## Contact densities from an integral transform with a cusp-fixed tail

We use atomic units, clamped point nuclei and a real, normalised wave function $\Psi$. The vector $\mathbf r$ joins an electron either to a nucleus of charge $Z$ or to a second electron. Its probability density, averaged over directions, is $\rho(r)$, with $4\pi\int_0^\infty r^2\rho\,dr=1$. We take $\rho$ to be bounded and continuous, so that the contact density is $\rho_0\equiv\langle\delta(\mathbf r)\rangle=\rho(0)$. A tilde marks a quantity computed from a Gaussian approximation.

### Problem 1. The transform

Show that

$$\langle\delta(\mathbf r)\rangle=\int_0^\infty I(t)\,dt,\qquad I(t)=\pi^{-3/2}\left\langle t^2(3-2t^2r^2)\,e^{-t^2r^2}\right\rangle, \tag{1}$$

and evaluate the integral up to a finite limit $t_L$.

**Solution.** Introduce the Gaussian of unit volume $\delta_t(\mathbf r)=\pi^{-3/2}t^3e^{-t^2r^2}$. With $x=tr$, its expectation value is

$$G(t)\equiv\langle\delta_t\rangle=\frac{4}{\sqrt\pi}\int_0^\infty x^2e^{-x^2}\rho(x/t)\,dx. \tag{2}$$

Since $0\le G\le\pi^{-3/2}t^3$, we have $G(0)=0$. As $t\to\infty$, dominated convergence replaces $\rho(x/t)$ by $\rho_0$, and the remaining weight integrates to one, so $G\to\rho_0$. Furthermore,

$$\frac{\partial}{\partial t}\left(t^3e^{-t^2r^2}\right)=t^2(3-2t^2r^2)\,e^{-t^2r^2},$$

so $I=dG/dt$. This proves (1) and gives

$$\int_0^{t_L}I(t)\,dt=G(t_L).$$

The part of the transform below $t_L$ is therefore a single Gaussian expectation value, which averages $\rho$ over distances of order $1/t_L$.

### Problem 2. The tail

Near a coalescence point, an eigenfunction of the Coulomb Hamiltonian obeys Kato's cusp condition,

$$\Psi=\Psi_0(1+\gamma r)+\mathbf b\cdot\mathbf r+O(r^2).$$

Here $\Psi_0$ and $\mathbf b$ depend on the remaining coordinates, $\gamma=-Z$ at a nucleus, and $\gamma=1/2$ for an electron pair. Assume that this form may be integrated term by term over the remaining coordinates, and that $\rho$ has an expansion through $r^2$ with a remainder $O(r^3)$. Find $G$ and $I$ at large $t$.

**Solution.** In $\Psi^2$ the term $2\Psi_0\,\mathbf b\cdot\mathbf r$ averages to zero over directions. The remaining linear term is $2\gamma r\Psi_0^2$, and $\Psi_0^2$ integrates to $\rho_0$. Hence

$$\rho(r)=\rho_0(1+2\gamma r)+\rho_2r^2+O(r^3),$$

which defines $\rho_2$. Because $\rho$ is bounded, the remainder is bounded by a constant times $r^3$ on the whole half-line, and the expansion may be inserted in (2). A power $r^\ell$ contributes $M_\ell/t^\ell$, where

$$M_\ell=\frac{4}{\sqrt\pi}\int_0^\infty x^{\ell+2}e^{-x^2}dx=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\frac{\ell+3}{2}\right).$$

With $M_0=1$, $M_1=2/\sqrt\pi$ and $M_2=3/2$,

$$G(t)=\rho_0\left(1+\frac{4\gamma}{\sqrt\pi\,t}\right)+\frac{3\rho_2}{2t^2}+O(t^{-3}). \tag{3}$$

In $I(t)$ the same power contributes $(3M_\ell-2M_{\ell+2})/t^{\ell+1}$. Since $2M_{\ell+2}=(\ell+3)M_\ell$, this equals $-\ell M_\ell/t^{\ell+1}$, and

$$I(t)=-\frac{4\gamma\rho_0}{\sqrt\pi\,t^2}-\frac{3\rho_2}{t^3}+O(t^{-4}). \tag{4}$$

The leading tail is thus $+4Z\rho_0/(\sqrt\pi\,t^2)$ at a nucleus and $-2\rho_0/(\sqrt\pi\,t^2)$ for an electron pair. Its coefficient is fixed by the cusp and by the contact density itself.

### Problem 3. The self-consistent correction

Let $\tilde\Psi^2$ be a finite sum of explicitly correlated Gaussians, that is, of exponentials of quadratic polynomials in the electron coordinates. Show that $\tilde I$ lacks the $t^{-2}$ tail. Restore the tail beyond $t_L$, solve for the contact density, and find the error.

**Solution.** Integrating a Gaussian over some of its coordinates leaves a Gaussian. The density of $\mathbf r$ is therefore smooth, and its directional average $\tilde\rho$ is even in $r$. With no linear term, the calculation of Problem 2 gives $\tilde I=O(t^{-3})$.

We keep $\tilde I$ below $t_L$ and use the leading term of (4) above it, with the unknown estimate $\rho_0^{\mathrm{IT}}$ as its amplitude:

$$\rho_0^{\mathrm{IT}}=\tilde G(t_L)-\int_{t_L}^\infty\frac{4\gamma\rho_0^{\mathrm{IT}}}{\sqrt\pi\,t^2}\,dt=\tilde G(t_L)-\frac{4\gamma\rho_0^{\mathrm{IT}}}{\sqrt\pi\,t_L}.$$

This condition is linear, with the solution

$$\boxed{\rho_0^{\mathrm{IT}}=\frac{\tilde G(t_L)}{1+4\gamma/(\sqrt\pi\,t_L)}} \tag{5}$$

At a nucleus we require $t_L>4Z/\sqrt\pi$, so that the denominator is positive. Writing $\tilde G=G+\Delta G$ and using (3) gives

$$\rho_0^{\mathrm{IT}}-\rho_0=\frac{\Delta G(t_L)+3\rho_2/(2t_L^2)+O(t_L^{-3})}{1+4\gamma/(\sqrt\pi\,t_L)}. \tag{6}$$

The term of order $1/t_L$ has cancelled. What remains is the error of the Gaussian approximation, $\Delta G$, and the error of truncating the tail. For a fixed approximation, (5) returns to the direct value $\tilde\rho(0)$ as $t_L\to\infty$.

### Problem 4. Choosing the cutoff

Take $\rho=\rho_0e^{-\mu r}$, for which $\gamma=-\mu/2$, and use the identity

$$e^{-\mu r}=\int_0^\infty w(s)\,e^{-sr^2}ds,\qquad w(s)=\frac{\mu}{2\sqrt\pi}\,s^{-3/2}e^{-\mu^2/(4s)}. \tag{7}$$

Model a basis with bounded exponents by dropping all $s>S$, where $S\gg\mu^2$, while keeping the prefactor $\rho_0$. Compare the direct and corrected errors.

**Solution.** The substitution $v=\mu/(2\sqrt s)$ gives the fraction lost at the origin:

$$\int_S^\infty w\,ds=\operatorname{erf}\frac{\mu}{2\sqrt S}\simeq\frac{\mu}{\sqrt{\pi S}}.$$

The direct error thus falls as $S^{-1/2}$. In $G$, each dropped Gaussian enters with the factor

$$\int\delta_t\,e^{-sr^2}d^3r=\left(\frac{t^2}{t^2+s}\right)^{3/2}\le\frac{t^3}{s^{3/2}}.$$

Bounding the exponential in $w$ by one and integrating over $s>S$ yields $|\Delta G|/\rho_0\le\mu t^3/(4\sqrt\pi S^2)$. Here $\rho_2=\rho_0\mu^2/2$, so to leading order in $\mu/t_L$ the relative error in (6) is bounded by

$$\frac{3\mu^2}{4t_L^2}+\frac{\mu t_L^3}{4\sqrt\pi\,S^2}.$$

Setting the derivative with respect to $t_L$ to zero gives

$$t_L=\left(2\sqrt\pi\,\mu S^2\right)^{1/5}. \tag{8}$$

At this cutoff both terms scale as $S^{-4/5}$. For this model the corrected value therefore converges faster than the direct one.

### Problem 5. Darwin terms of a model hydrogen molecule

Define the Darwin operator as $(\alpha^2/8)\sum_i\nabla_i^2V$, where $V$ is the Coulomb potential energy and $\alpha$ the fine-structure constant. The spin–spin contact interaction is not counted in it. For singlet H₂ with protons A and B a distance $R$ = 1.4 bohr apart, assume the model function $\Psi>0$ given by

$$\Psi^2=\frac{n(\mathbf r_1)\,n(\mathbf r_2)\,[1-c\,a(r_{12})]}{N},\qquad n(\mathbf r)=a(r_A)+a(r_B), \tag{9}$$

with $a(r)=e^{-\mu r}$. Here $r_A$ and $r_B$ are the distances from the protons, and $N$ normalises $\Psi$. Fix $\mu$ and $c$ by the cusps, and compute reference values of the Darwin energies.

**Solution.** Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, each electron–proton pair contributes $(\pi\alpha^2/2)\,\delta(\mathbf r)$. Both Laplacians act on $1/r_{12}$, which contributes $-\pi\alpha^2\delta(\mathbf r_{12})$. The four electron–proton pairs are equivalent by symmetry, so

$$E_D=E_{D1}+E_{D2}=2\pi\alpha^2\rho_A(0)-\pi\alpha^2\rho_{12}(0), \tag{10}$$

with $\rho_A(0)=\langle\delta(\mathbf r_{1A})\rangle$ and $\rho_{12}(0)=\langle\delta(\mathbf r_{12})\rangle$.

At each coalescence, the directional average of $\Psi^2$ must have the logarithmic slope $2\gamma$. Smooth terms add nothing to the averaged slope, so the conditions are

$$\frac{\mu}{1+e^{-\mu R}}=2,\qquad \frac{c\mu}{1-c}=1.$$

They give $\mu$ = 2.1050 bohr⁻¹ and $c=1/(1+\mu)$ = 0.3221.

Let $\hat a(k)=\int a\,e^{-i\mathbf k\cdot\mathbf r}d^3r$ and $Q=\int n\,d^3r=2\hat a(0)$. By the convolution theorem, the convolution of $m$ factors $a$ is

$$h_m(r)=\frac{1}{2\pi^2}\int_0^\infty k^2\,\hat a(k)^m\,j_0(kr)\,dk,\qquad j_0(x)=\frac{\sin x}{x}.$$

Integrating (9) over electron 2 leaves the density of electron 1,

$$\frac{n(\mathbf r)}{N}\,\bigl\{Q-c\,[h_2(r_A)+h_2(r_B)]\bigr\}. \tag{11}$$

Its normalisation fixes $N$, and its value at A is $\rho_A(0)$. Setting $\mathbf r_1=\mathbf r_2$ in (9) and using $\int n^2d^3r=2[h_2(0)+h_2(R)]$ gives $\rho_{12}(0)$:

$$\begin{aligned}
N&=Q^2-2c\,[h_3(0)+h_3(R)],\\
\rho_A(0)&=[a(0)+a(R)]\,\{Q-c\,[h_2(0)+h_2(R)]\}/N,\\
\rho_{12}(0)&=2\,[1-c\,a(0)]\,[h_2(0)+h_2(R)]/N.
\end{aligned} \tag{12}$$

These formulas make no use of the exponential form of $a$. For that form, $\hat a=8\pi\mu/(\mu^2+k^2)^2$, and with $y=\mu r$ the integrals are

$$h_2=\frac{\pi e^{-y}}{3\mu^3}\,(3+3y+y^2),\qquad h_3=\frac{\pi^2e^{-y}}{30\mu^6}\,(105+105y+45y^2+10y^3+y^4).$$

The model's reference energies are $E_{D1}$ = 64.448 $\mu E_h$ and $E_{D2}$ = -3.626 $\mu E_h$, where $\mu E_h$ denotes the microhartree.

### Problem 6. The Darwin correction of H₂ from Gaussians

Replace $a$ everywhere in (9) by the assumed expansion

$$\tilde a(r)=\sum_{j=0}^{15}w_je^{-s_jr^2},\qquad s_j=2^{\,j-5}\mu^2,\qquad w_j=(\ln2)\,s_j\,w(s_j).$$

This is the midpoint rule for (7) in the variable $\ln s$, with upper edge $S=2^{21/2}\mu^2$. Keep $\mu$ and $c$, and renormalise. Then $\tilde\Psi^2$ is a finite sum of explicitly correlated Gaussians. Compute $E_D$ directly and with the cusp-fixed tail.

**Solution.** In this solution $\hat a$, $Q$, $h_m$ and $N$ are built from $\tilde a$, with

$$\hat a(k)=\sum_jw_j\,(\pi/s_j)^{3/2}e^{-k^2/(4s_j)}.$$

The direct densities follow from (12), with $\tilde a(0)$ = 0.9852 in place of one.

For $\tilde G$ we use the Gaussian product rule. Multiplying $\delta_t$ by a Gaussian of exponent $s_j$ centred a distance $D$ away gives $\lambda_{jD}$ times a Gaussian of unit volume. The new Gaussian has exponent $p_j$ and is displaced by $\xi_{jD}$ towards the second centre, where

$$p_j=t^2+s_j,\qquad \xi_{jD}=\frac{s_jD}{p_j},\qquad \lambda_{jD}=\left(\frac{t^2}{p_j}\right)^{3/2}e^{-t^2s_jD^2/p_j}.$$

A unit-volume Gaussian of exponent $p$, placed on the bond at a distance $\xi$ from A, has the following overlap with $h_2(r_A)+h_2(r_B)$:

$$U(p,\xi)=\frac{1}{2\pi^2}\int_0^\infty k^2\,\hat a(k)^2\,e^{-k^2/(4p)}\,\bigl[j_0(k\xi)+j_0(k(R-\xi))\bigr]\,dk.$$

Averaging $\delta_t$, centred on A, over the density (11) therefore gives

$$\tilde G_A(t)=\frac1N\sum_j\sum_{D=0,R}w_j\lambda_{jD}\,\bigl[Q-c\,U(p_j,\xi_{jD})\bigr].$$

With $\mathbf R$ the internuclear vector, the density of $\mathbf r=\mathbf r_{12}$ is

$$\frac{1-c\,\tilde a(r)}{N}\,\bigl[2h_2(r)+h_2(|\mathbf r-\mathbf R|)+h_2(|\mathbf r+\mathbf R|)\bigr],$$

and the same rule gives

$$\tilde G_{12}(t)=\frac2N\Bigl[U(t^2,0)-c\sum_jw_j\lambda_{j0}\,U(p_j,0)\Bigr].$$

Inserting (5) in (10), with $\gamma=-1$ at the proton and $\gamma=1/2$ for the pair, we obtain

$$\boxed{E_D^{\mathrm{IT}}=\pi\alpha^2\left[\frac{2\,\tilde G_A(t_L)}{1-4/(\sqrt\pi\,t_L)}-\frac{\tilde G_{12}(t_L)}{1+2/(\sqrt\pi\,t_L)}\right]}$$

For the present $S$, equation (8) gives a cutoff of 49.8 bohr⁻¹, so we choose $t_L$ = 50 bohr⁻¹. There $\tilde G_A$ = 0.18404 bohr⁻³ and $\tilde G_{12}$ = 0.022144 bohr⁻³, and the two denominators are 0.95486 and 1.0226. The corrected energies are $E_{D1}$ = 64.490 $\mu E_h$ and $E_{D2}$ = -3.623 $\mu E_h$.

The table adds the results at half and twice this cutoff. Densities are in bohr⁻³, cutoffs are in bohr⁻¹, and errors are relative to the reference values of Problem 5.

| Evaluation | $\rho_A(0)$ | Error (%) | $\rho_{12}(0)$ | Error (%) | $E_D$ ($\mu E_h$) |
|---|---|---|---|---|---|
| Direct | 0.18991 | -1.407 | 0.021822 | 0.691 | 59.890 |
| $t_L$ = 25 | 0.19363 | 0.524 | 0.021591 | -0.376 | 61.173 |
| $t_L$ = 50 | 0.19274 | 0.065 | 0.021655 | -0.077 | 60.867 |
| $t_L$ = 100 | 0.19218 | -0.225 | 0.021691 | 0.088 | 60.674 |
| Reference | 0.19262 | – | 0.021672 | – | 60.822 |

The missing tight Gaussians lower the peak at the proton and make the correlation hole too shallow. The direct $\rho_A(0)$ is therefore too small and the direct $\rho_{12}(0)$ too large, and both errors lower $E_D$.

The correction reduces both errors at all three cutoffs. At the largest cutoff they have the signs of the direct errors, to which they tend as $t_L\to\infty$. At the middle cutoff the error falls by more than a factor of ten at the proton and by more than a factor of five for the pair. There the error in the model's total Darwin correction changes from -1.53 % for the direct evaluation to 0.07 % with the cusp-fixed tail.

The plot below follows the relative errors of the two corrected contact densities as the cutoff varies, with the Gaussian expansion fixed and $R$ = 1.4 bohr. At small $t_L$ the error of truncating the tail dominates, while at large $t_L$ each curve approaches its direct error, marked by a horizontal line. The two contributions in (6) have opposite signs here, so each curve passes through zero, somewhat above the cutoff of 49.8 bohr⁻¹ given by (8).

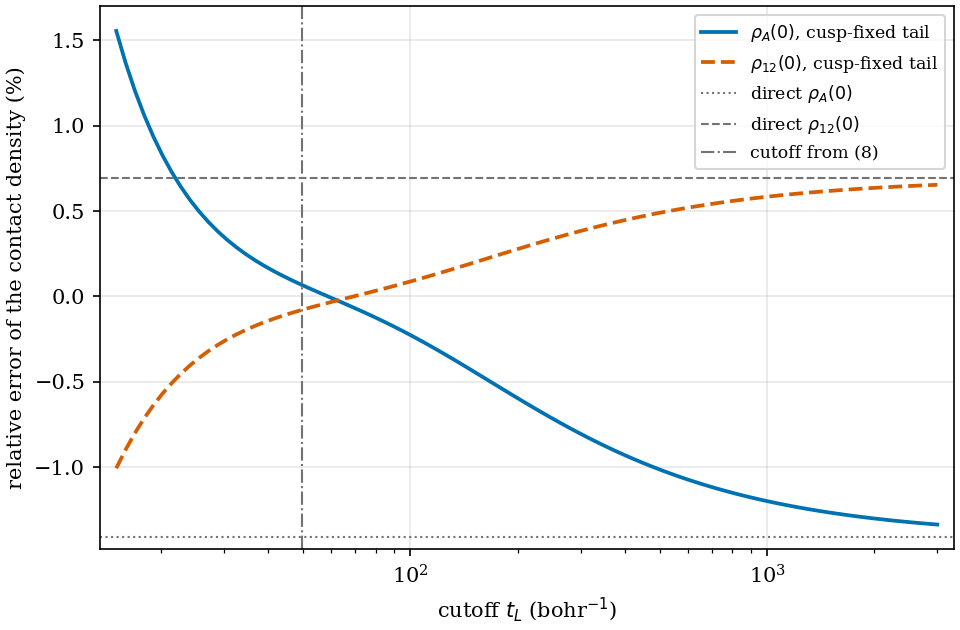

